# Polynuclear growth rate of a large facet

**Result.** Let nuclei one layer high appear on a facet at the constant rate $I$ per area and time, and let their steps advance at the constant speed $v$ in every direction. A fresh layer, bare at $t=0$, then covers the fraction

$$X(t)=1-\exp\!\left(-\frac{\pi}{3}Iv^2t^3\right),$$

and the single-layer estimate of the growth rate along the facet normal is

$$V=\frac{h}{\Gamma(4/3)}\left(\frac{\pi Iv^2}{3}\right)^{1/3},$$

where $h$ is the layer height. The facet area $A$ has to be much larger than $\ell^2=(v/I)^{2/3}$.

**Premises.** Nucleation events are independent and uniform in area and time (a Poisson process). An island starts with zero radius, its step speed does not depend on curvature, and islands of the same layer merge on contact. There is no other source of steps. $I$ and $v$ are uniform over the facet.

Problems 1 and 2 derive the two formulas, Problem 3 bounds the growth rate when layers overlap in time, Problem 4 derives the area condition, and Problem 5 applies the result to a facet on a silicon crystal.

## Problem 1. Coverage of one layer

*Find the fraction $X(t)$ of an unbounded terrace that is covered at time $t$.*

**Answer.** $X(t)=1-e^{-kt^3}$ with $k=\pi Iv^2/3$.

**Proof.** An event at time $s$ covers a fixed point $P$ by time $t$ if it lies within the distance $v(t-s)$ of $P$. The expected number of such events is

$$\Lambda(t)=\int_0^t I\,\pi v^2(t-s)^2\,ds=\frac{\pi}{3}Iv^2t^3 .$$

This count includes events that fall on ground already covered by the layer. They leave the coverage unchanged. If an event at $Q$ and time $s$ falls inside an older island with centre $O$, born at $s_0$, then $|OQ|\le v(s-s_0)$. Every point within $v(t-s)$ of $Q$ is therefore within $v(t-s_0)$ of $O$, and the older island has reached it too.

So $P$ is bare at time $t$ exactly when the count is zero. For a Poisson process this has probability $e^{-\Lambda(t)}$. On a uniform unbounded terrace the probability is the same for all points and equals the bare fraction $1-X$.

## Problem 2. Mean covering time and growth rate

*Find the mean time $T$ at which a point is covered, and the growth rate if each layer is assigned this time.*

**Answer.**

$$T=\Gamma(4/3)\left(\frac{3}{\pi Iv^2}\right)^{1/3},\qquad V=\frac hT=c_1\,h\,(Iv^2)^{1/3},\qquad c_1=\frac{(\pi/3)^{1/3}}{\Gamma(4/3)}=1.137.$$

**Proof.** The mean of a positive random time is the integral of the probability that it has not yet passed:

$$T=\int_0^\infty e^{-kt^3}dt .$$

With $u=kt^3$, $dt=\tfrac13k^{-1/3}u^{-2/3}du$, so

$$T=\frac{k^{-1/3}}{3}\int_0^\infty u^{-2/3}e^{-u}du=\frac{k^{-1/3}}{3}\,\Gamma(1/3)=k^{-1/3}\,\Gamma(4/3).$$

Inserting $k=\pi Iv^2/3$ and dividing $h$ by $T$ gives the answer.

$T$ is a mean over points and not the time of completion. Since $kT^3=\Gamma(4/3)^3$, the fraction covered at $t=T$ is $1-e^{-\Gamma(4/3)^3}=0.509$. New nuclei can therefore form on a layer that still has gaps, and the assignment of one time $T$ to each layer needs the examination that follows.

## Problem 3. Layers that overlap in time

*Let nuclei form at the rate $I$ on every exposed terrace, whatever its level. Let $N(t)$ be the number of layers deposited at a point of an unbounded surface that is flat at $t=0$. Bound the long-time growth rate $h\langle N\rangle/t$.*

**Answer.** Every long-time limit of $h\langle N\rangle/t$ lies between $c_1h(Iv^2)^{1/3}$ and $c_2h(Iv^2)^{1/3}$, with

$$c_2=\frac e3(2\pi)^{1/3}=1.672.$$

The single-layer estimate is thus a lower bound for the rate of the stacked layers, and both bounds have the same dependence on $I$ and $v$.

**Proof: $N$ as a chain length.** Call the set of earlier places and times from which a step can reach a point $P$ by time $t$ the backward cone of $(P,t)$. The point has $N\ge n$ exactly when its backward cone contains an event that fell on ground with at least $n-1$ layers. Upper islands are not held up by lower edges, because a lower layer spreads at the same speed from a region that already contains the upper nucleus. Repeating the statement down to the flat start shows that $N$ is the length of the longest chain of events in which each event lies in the backward cone of the next, and the last lies in that of $(P,t)$.

**Lower bound.** Build one chain backwards. From $(P,t)$, go to the latest event in the backward cone. The part of the cone reaching back by a time $s$ has the area–time volume $\pi v^2s^3/3$, so the time gap exceeds $s$ with probability $e^{-ks^3}$ and has the mean $T$. From that event, repeat the search in its own backward cone. This cone covers earlier times, which have not been searched, so the new gap is independent of the first and has the same distribution. By the renewal theorem, the mean number of gaps that fit into $t$, divided by $t$, tends to $1/T$. The longest chain is at least as long as this one, hence the lower bound $h/T$.

**Upper bound.** The probability that a chain of $n$ events exists is at most the expected number of such chains. Integration over the positions gives a factor $I\pi v^2s_i^2$ for each time gap $s_i$. The gaps satisfy $\sum s_i\le t$, so Dirichlet's integral gives

$$\Pr(N\ge n)\le(\pi Iv^2)^n\!\!\int\limits_{\sum s_i\le t}\prod_{i=1}^n s_i^2\,ds_i=\frac{(2\pi Iv^2t^3)^n}{(3n)!}.$$

Set $z=(2\pi Iv^2)^{1/3}t$. Because $m!\ge(m/e)^m$, the right side is at most $(ez/3n)^{3n}$. Choose any $q>1$. For $n\ge qez/3$ the bound is at most $q^{-3n}$, and for smaller $n$ the probability is at most 1. Therefore

$$\langle N\rangle=\sum_{n\ge1}\Pr(N\ge n)\le\frac{qez}{3}+\frac{1}{q^3-1}.$$

Dividing by $t$, letting $t\to\infty$ and then $q\to1$ gives $c_2$.

## Problem 4. How large the facet must be

*Nuclei form on a circular facet of radius $R$ and area $A=\pi R^2$, and no steps enter from outside. Find the mean covering time $T_R$ at the centre, and show that the mean over the whole facet tends to $T$ when $A\gg\ell^2$.*

**Answer.** With $\rho=R/\ell$ and $\ell=(v/I)^{1/3}$,

$$T_R=\frac{\ell}{v}\left[\int_0^\rho e^{-\pi x^3/3}dx+\frac{e^{-\pi\rho^3/3}}{\pi\rho^2}\right].$$

For $\rho\to0$ this becomes $1/(IA)$, the waiting time for a single nucleus. For the facet mean $\bar T$ and any $D\le R$,

$$0\le\frac{\bar T}{T}-1\le\frac{2D}{R}\left(4^{1/3}-1\right)+\frac{\ell}{vT}\left[\int_{D/\ell}^\infty e^{-\pi x^3/12}dx+\frac{e^{-2\pi\rho^3/3}}{\pi\rho^2}\right].$$

**Proof for the centre.** Until $t=R/v$ the expected count is $kt^3$, as on an unbounded terrace. Later the whole facet contributes, and the count grows at the constant rate $I\pi R^2$:

$$\Lambda(t)=\frac{\pi IR^3}{3v}+\pi R^2I\left(t-\frac Rv\right),\qquad t>\frac Rv .$$

Integrating $e^{-\Lambda}$ over both ranges, with $x=vt/\ell$ and $I\ell^3=v$, gives $T_R$. The single-layer rate $h/T_R$ at the centre is 0.549 of $V$ for $\rho=1/2$ and 0.964 of $V$ for $\rho=1$.

**Proof for the facet mean.** Restricting the nuclei to the facet lowers the expected count, so no point is covered sooner on average than on an unbounded terrace, and $\bar T\ge T$.

For the upper bound, take a point at position $\mathbf r$ from the centre and a distance $a\le2R$. The disc of radius $a/2$ about $\mathbf r(1-a/2R)$ lies on the facet and within the distance $a$ of the point. The area available for nuclei within $a$ is thus at least $\pi a^2/4$. Hence $\Lambda(t)\ge kt^3/4$ up to $t=2R/v$, after which it grows at the rate $I\pi R^2$. This has two consequences.

- Any point has a mean covering time of at most $4^{1/3}T+\varepsilon$, where $\varepsilon=e^{-2\pi\rho^3/3}/(\pi R^2I)$ comes from times after $2R/v$.
- A point farther than $D$ from the edge has the unbounded count until $t=D/v$. Its excess over $T$ is at most $\int_{D/v}^\infty e^{-kt^3/4}dt+\varepsilon$.

The first kind of bound is needed within $D$ of the edge, on an area fraction $1-(1-D/R)^2\le2D/R$. Averaging both bounds and dividing by $T$ gives the stated inequality.

With $D=\sqrt{R\ell}$, all terms on the right vanish as $R/\ell\to\infty$, that is, as $A/\ell^2\to\infty$. This is the area condition of the result. The single-nucleus rate $hIA$ equals the polynuclear rate $V$ at $A=c_1\ell^2$, which again identifies $\ell^2=(v/I)^{2/3}$ as the scale of the crossover.

How large must a facet be before its centre grows at the polynuclear rate? The plot shows the single-layer rate $h/T_R$ at the centre and the single-nucleus rate $hIA$, both divided by $V$, against $R/\ell$; in this scaling the curves are the same for all fixed $h$, $I$ and $v$. The rate at the centre follows $hIA$ on small facets, falls below both limits around their crossing at $R/\ell=0.60$, and then levels off at $V$.

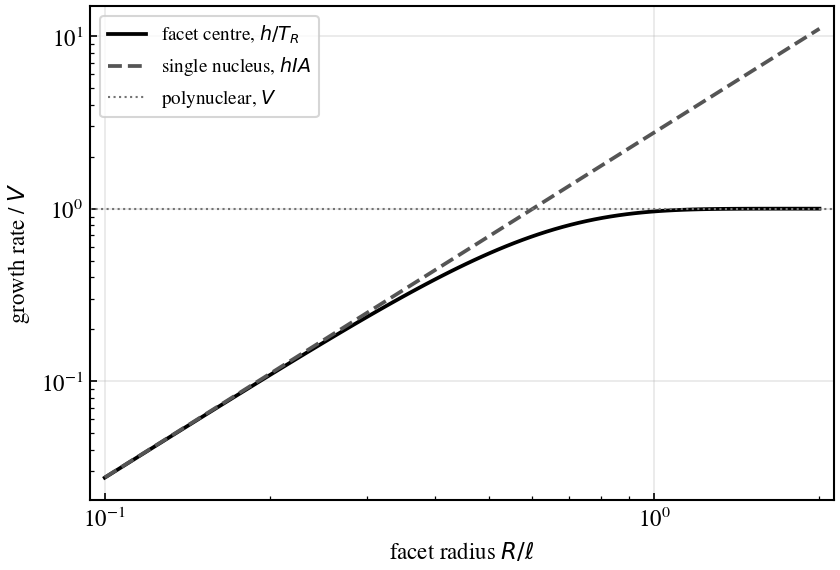

## Problem 5. Central facet on (111) Czochralski silicon

*A crystal pulled along [111] has a circular central facet 1 cm wide, normal to the pulling axis. The facet stays at rest in the furnace while the crystal is pulled at 0.02 mm/s. The layer height is assumed to be 0.3 nm and the step speed 1 m/s. Find the nucleation rate that sustains this growth, and check the area condition.*

**Answer.** The single-layer estimate requires $I=2.01 \times 10^{10}$ cm⁻² s⁻¹. The length $\ell$ is 17.1 µm, and $A/\ell^2=2.70 \times 10^{5}$, so the facet is in the polynuclear regime. These values belong to the model with the assumed $h$ and $v$.

**Solution.** A facet at rest in the furnace grows at the pull rate, so $V$ is given. One layer is added in

$$T=\frac hV=15\ \text{µs}.$$

Solving the rate formula for $I$ gives

$$I=\frac{3}{\pi v^2}\left(\frac{\Gamma(4/3)\,V}{h}\right)^3,$$

which yields the stated nucleation rate and, through $\ell=(v/I)^{1/3}$, the stated length.

**Area condition.** The facet radius is $R=293\,\ell$. The inequality of Problem 4 with $D=4\ell$ limits the excess $\bar T/T-1$ to at most 1.6 %. The edge of the facet therefore changes the single-layer estimate by no more than this.

**Comparison with one nucleus per layer.** During $T$, the mean number of nucleation events on the facet is $IAT=2.37 \times 10^{5}$. The single-nucleus formula $hIA$ would exceed the given growth rate by this same factor.

**Overlapping layers.** For stacked layers on an unbounded surface with the same $h$ and $v$, Problem 3 brackets the nucleation rate needed for the given $V$:

$$\frac{1}{v^2}\left(\frac{V}{c_2h}\right)^3\le I\le\frac{1}{v^2}\left(\frac{V}{c_1h}\right)^3,$$

that is, from 6.34 × 10⁹ to 2.01 × 10¹⁰ cm⁻² s⁻¹. The upper end is the single-layer value.

**Change of pull rate.** At fixed $h$ and $v$ the required $I$ is proportional to $V^3$. Doubling the pull rate requires 8 times the nucleation rate, and $\ell\propto I^{-1/3}$ is halved. The ratio $A/\ell^2$ then rises by a factor of 4 for the same facet.